BAND LIMIT AND NYQUIST SAMPLING OF THE AERIAL IMAGE

STATEMENT

A projection lens of image-side numerical aperture NA forms an image at vacuum wavelength λ. Let I(x, y) be the aerial intensity in a plane parallel to the wafer. Define

  B = 2NA/λ.

(a) Band limit. I(x, y) is a superposition of waves exp[2πi(ν_x x + ν_y y)] whose spatial frequencies satisfy

  √(ν_x² + ν_y²) ≤ B.   (1)

This holds for every source shape and every mask covered by the premises below.

(b) Sampling. If a square grid has spacing

  Δ < 1/(2B) = λ/(4NA),   (2)

the intensities at its nodes determine I at every point of the plane. With sinc t = sin(πt)/(πt), sinc 0 = 1, and D = 1/Δ − 2B > 0, the reconstruction is

  I(x, y) = Σ_j Σ_l I(jΔ, lΔ) k(x − jΔ) k(y − lΔ),   (3)
  k(u) = sinc(u/Δ) sinc(Du),

where j and l run over all integers.

(c) Sharpness. For each spacing Δ ≥ λ/(4NA) there are two masks with different images that agree at every node. Condition (2) therefore cannot be relaxed for the whole class of sources and masks.

PREMISES AND CONVENTIONS

Lengths are measured on the wafer side, so mask dimensions are already divided by the reduction ratio. Spatial frequency is counted in cycles per length, and r = (x, y).

P1. The light has a single vacuum wavelength λ. The image space is homogeneous with real refractive index n, and NA = n sin θ_max, where θ_max is the largest angle to the optical axis that the lens delivers.

P2. The source is a set of mutually incoherent contributions, labelled α. Each label specifies a direction of illumination and a polarisation state. The contributions have weights dW(α) ≥ 0 with total weight 1, and their intensities add. For discrete source points the integral over α is a sum.

P3. For each α, the mask and lens produce a superposition of plane waves in image space. The Cartesian field component q (q = x, y, z) in the observation plane is

  E_αq(r) = ∫ exp(2πi f·r) dA_αq(f).   (4)

Here dA_αq(f) is the complex amplitude carried by the transverse frequencies around f. For a periodic mask it is a set of discrete diffraction orders and the integral is a sum. For a continuous spectrum it is a density times d²f. Both kinds may occur together. The total amplitude ∫|dA_αq(f)| is at most a finite number M that does not depend on α or q.

P4. The intensity is the sum of the squared moduli of the field components:

  I(r) = ∫ dW(α) Σ_q |E_αq(r)|².   (5)

No thin-mask assumption enters, since the amplitudes may depend on α in any way that respects P3. Aberrations, pupil transmission and defocus are contained in dA_αq. They change the amplitudes of the delivered waves and leave the set of delivered directions within the cone of P1.

PROOF OF THE BAND LIMIT

Step 1: the field. A plane wave in image space has a wave vector of length 2πn/λ. If it makes the angle θ with the axis, its transverse component has length 2πn sin θ/λ. Division by 2π gives its transverse frequency:

  |f| = n sin θ/λ ≤ n sin θ_max/λ = NA/λ.   (6)

Every amplitude in (4) therefore belongs to a frequency inside the disk of radius NA/λ. Changing the direction of illumination changes which diffracted waves from the mask enter this disk. It does not change the disk.

Step 2: the intensity of one contribution. Multiplying (4) by its complex conjugate gives

  |E_αq(r)|² = ∫∫ exp[2πi(f − f′)·r] dA_αq(f) dA*_αq(f′).   (7)

Each pair of plane waves contributes the frequency ν = f − f′. By the triangle inequality and (6),

  |ν| ≤ |f| + |f′| ≤ 2NA/λ = B.   (8)

Step 3: the whole source. Equation (5) adds the expressions (7) over q and α. Addition changes the weights of the exponentials and creates no new frequency. The bound (8) does not contain α, so it holds for the sum, whatever the weights dW(α) are. This proves (a).

PROOF OF THE SAMPLING RESULT

The proof first reconstructs one exponential from its samples, then applies the result to each exponential in (7).

Step 4: the kernel. Let Δ satisfy (2), and put

  W₀ = 1/Δ − B = B + D.

Since D > 0, W₀ is larger than B. Define a trapezoid T(ν) for real ν:

  T(ν) = 1 for |ν| ≤ B,
  T(ν) = (W₀ − |ν|)/D for B < |ν| < W₀,
  T(ν) = 0 for |ν| ≥ W₀.

Let k be its scaled Fourier transform. Because T is even,

  k(u) = Δ ∫ T(ν) exp(2πiuν) dν = 2Δ ∫₀^W₀ T(ν) cos(2πuν) dν.

For u ≠ 0, integrate by parts. The boundary term vanishes because T(W₀) = 0 and sin 0 = 0. The slope of T is −1/D between B and W₀ and zero between 0 and B. Hence

  k(u) = [Δ/(πuD)] ∫_B^W₀ sin(2πuν) dν
     = Δ [cos(2πBu) − cos(2πW₀u)]/(2π²Du²).

Use cos a − cos b = 2 sin[(a + b)/2] sin[(b − a)/2], together with B + W₀ = 1/Δ and W₀ − B = D:

  k(u) = Δ sin(πu/Δ) sin(πDu)/(π²Du²) = sinc(u/Δ) sinc(Du).   (9)

At u = 0 the integral is Δ times the area of the trapezoid, Δ(B + W₀) = 1, in agreement with (9).

Step 5: summability. Fix x and consider the numbers u = x − jΔ for all integers j. At most two of them satisfy |u| < Δ, and there |k(u)| ≤ 1. For each integer m ≥ 1, exactly two satisfy mΔ ≤ |u| < (m + 1)Δ. For those, (9) gives |k(u)| ≤ 1/(π²DΔm²). Since Σ 1/m² = π²/6,

  Σ_j |k(x − jΔ)| ≤ 2 + 1/(3DΔ).   (10)

The bound is finite because D > 0, and it does not depend on x.

Step 6: one exponential. For fixed x define

  G(ν) = Σ_m T(ν − m/Δ) exp[2πix(ν − m/Δ)],

with m running over all integers. Near any ν a finite number of terms differ from zero, and T is continuous, so G is continuous. It has period 1/Δ in ν. Its Fourier coefficient belonging to exp(2πijΔν) is

  g_j = Δ ∫₀^(1/Δ) G(ν) exp(−2πijΔν) dν.

Insert the sum and substitute ν − m/Δ → ν in the term m. The factor exp(−2πijm) produced by the substitution equals 1, and the shifted intervals together cover the real line. Thus

  g_j = Δ ∫ T(ν) exp[2πi(x − jΔ)ν] dν = k(x − jΔ).

By (10) the Fourier series of G converges absolutely and uniformly. Its sum is a continuous function with the same Fourier coefficients as G, and therefore equals G:

  G(ν) = Σ_j k(x − jΔ) exp(2πijΔν).

Now let |ν| ≤ B. For m ≠ 0, |ν − m/Δ| ≥ 1/Δ − B = W₀, so T vanishes in every term except m = 0. In that term T = 1. Therefore

  exp(2πiνx) = Σ_j exp(2πiνjΔ) k(x − jΔ), |ν| ≤ B.   (11)

The right-hand side uses the exponential at the nodes x = jΔ alone.

Step 7: the image. A frequency vector in the disk (1) has |ν_x| ≤ B and |ν_y| ≤ B. Equation (11) thus applies in x and in y, and the product of the two series is

  exp(2πiν·r) = Σ_j Σ_l exp[2πi(ν_x jΔ + ν_y lΔ)] k(x − jΔ) k(y − lΔ).

Insert this with ν = f − f′ into (7), and (7) into (5). The sums and integrals may be interchanged, because the sum of all absolute values is at most

  3M² [2 + 1/(3DΔ)]².

After the interchange, the factor multiplying k(x − jΔ) k(y − lΔ) is the right-hand side of (5) evaluated at (jΔ, lΔ), which is I(jΔ, lΔ). This is (3), and (b) is proved.

The origin of the grid is free. A displacement of the origin multiplies each exponential by a constant phase factor and leaves its frequency unchanged, so the same proof applies to the displaced image.

PROOF OF SHARPNESS

Step 8. Let Δ ≥ λ/(4NA) and put ν₀ = 1/(2Δ). Take one on-axis source point, a scalar field, and a lens that transmits every frequency with |f| ≤ NA/λ unchanged. Consider two masks with amplitude transmissions

  t₊(x) = cos(πν₀x − π/4), t₋(x) = cos(πν₀x + π/4).

Each consists of two plane waves with frequencies ±ν₀/2. Since ν₀/2 = 1/(4Δ) ≤ NA/λ, both waves pass. The intensities are the squares of the transmissions:

  I₊(x) = ½[1 + sin(2πν₀x)], I₋(x) = ½[1 − sin(2πν₀x)].

These are different functions. At a node x = jΔ the sine equals sin(πj) = 0, so both images have the value ½ at every node. This proves (c). For Δ = λ/(4NA) the frequency ν₀ equals B, so the band limit (1) is attained and no smaller limit holds for the whole class.

FINITE FORM FOR A PERIODIC IMAGE

Let the image depend on x alone and have period p. Its frequencies are h/p with integer h, and (1) requires |h| ≤ H, where H is the largest integer not above Bp:

  I(x) = Σ_h c_h exp(2πihx/p), |h| ≤ H.

Take N equally spaced samples per period, with p/N < λ/(4NA). Then N > 2Bp ≥ 2H. The sum of exp[2πi(h′ − h)j/N] over j = 0, …, N − 1 is N for h′ = h. For h′ ≠ h it is a geometric sum with value zero, because |h′ − h| ≤ 2H < N prevents N from dividing h′ − h. It follows that

  c_h = (1/N) Σ_j I(jp/N) exp(−2πihj/N), j = 0, …, N − 1.

Insertion into the Fourier series and summation of the geometric series over h give

  I(x) = Σ_j I(jp/N) Q(x − jp/N),   (12)
  Q(u) = sin[(2H + 1)πu/p]/[N sin(πu/p)],

where Q takes its limiting value (2H + 1)/N when u is a multiple of p. One period of samples thus replaces the infinite sum in (3).

NUMERICAL ILLUSTRATION: COARSE PAD LAYER AT I-LINE

The exposure wavelength is 365 nm and NA = 0.5. The band limit is

  B = 2NA/λ = 2.74 cycles per µm,

and the grid spacing must be smaller than

  λ/(4NA) = 182.5 nm.

The model pad layer is a row of slot-shaped openings, uniform along y, with an assumed period p = 2000 nm and an assumed width w = 800 nm. The mask is taken as thin, with amplitude transmission 1 in the openings and 0 between them. The field is scalar and the lens is free of aberrations and in focus. The model source has three points of equal weight on the x axis, at the frequencies s = 0 and s = ±σNA/λ, with an assumed σ = 0.5.

Diffraction orders. With x = 0 at the centre of an opening, order m has the amplitude

  a_m = (1/p) ∫ exp(−2πimx/p) dx = sin(πmw/p)/(πm), a₀ = w/p,

where the integral runs from −w/2 to w/2. The order passes if |s + m/p| ≤ NA/λ. Multiplied by p, the pupil radius is pNA/λ = 2.74 and the source offset is σpNA/λ = 1.37. The passing orders are therefore

  s = 0: m = −2, …, 2,
  s = +σNA/λ: m = −4, …, 1,
  s = −σNA/λ: m = −1, …, 4.

For each source point, E_s is exp(2πisx) times the sum of a_m exp(2πimx/p) over its passing orders. The first factor has modulus 1 and drops out of the intensity. The image is the mean of the three values |E_s|², normalised to 1 for a fully clear mask.

Highest harmonic. The largest difference between passing orders is 5, reached by the pair 1 and −4 and by the pair 4 and −1. Its coefficient is

  c₅ = (2/3) a₁a₄ = −0.0153.

The corresponding frequency 5/p is 2.50 cycles per µm, below B. The next harmonic, 6/p, lies above B and is absent.

Sampling. The limit (2) requires more than p/(λ/(4NA)) = 10.96 samples per period, so N = 11 is the smallest whole number that suffices. The spacing is then 181.8 nm. The image is even in x, so the samples j and 11 − j are equal, and six values describe the period:

  j   x (nm)   I
  0   0   1.0897
  1   181.8   1.0011
  2   363.6   0.40219
  3   545.5   0.018147
  4   727.3   0.014781
  5   909.1   0.0064859

Reconstruction between nodes. The nominal pad edge x = w/2 = 400 nm lies between the nodes j = 2 and j = 3. Equation (12) with N = 11 and H = 5 gives, from the unrounded samples,

  I(w/2) = 0.27445.

Direct summation of the diffraction orders at the same point gives 0.27445.

With 10 samples per period the spacing would be 200 nm, which violates (2). The harmonics 5 and −5 would then both have the node values (−1)^j, and the samples could not separate their coefficients. With 11 samples, the 11 coefficients from c₋₅ to c₅ are all determined, and with them the complete image of this model pad layer.

The intensity I(x), summed directly from the diffraction orders, is plotted over one period together with the samples that determine it, for λ = 365 nm, NA = 0.5, p = 2000 nm, w = 800 nm and σ = 0.5. The nominal pad edge x = w/2 lies on the steep flank of the image between two nodes, where the intensity is recovered from the samples by (12).

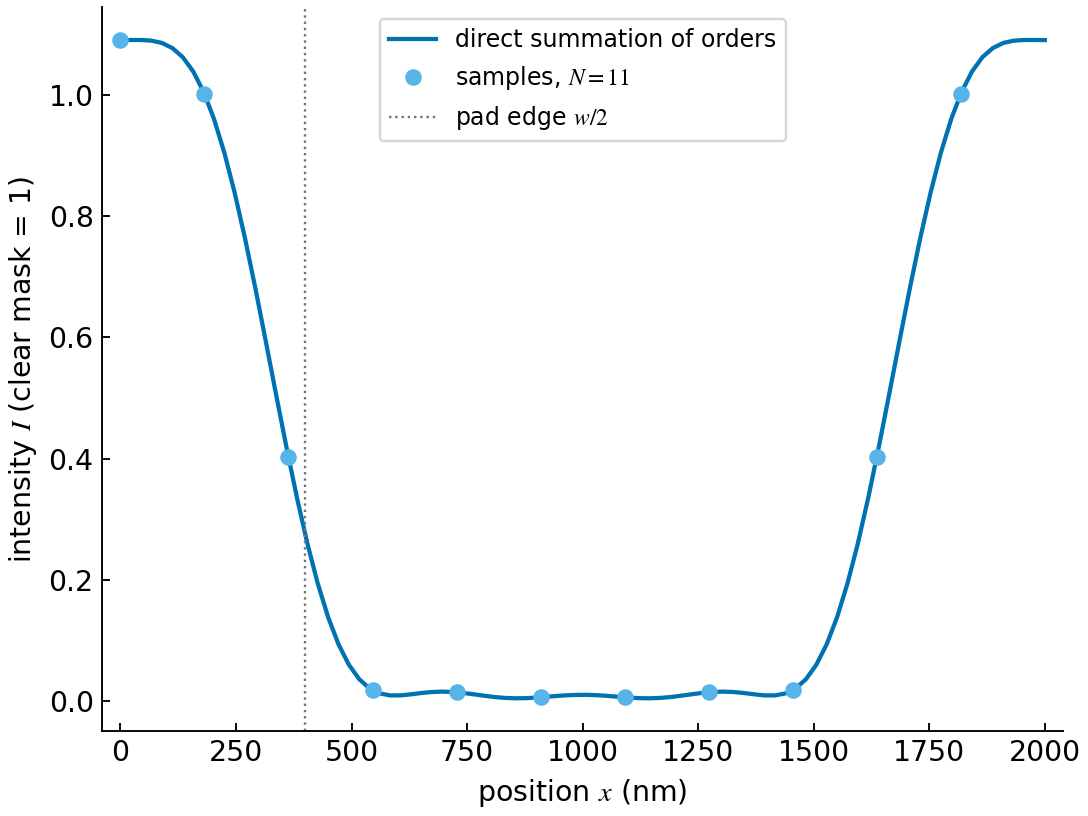

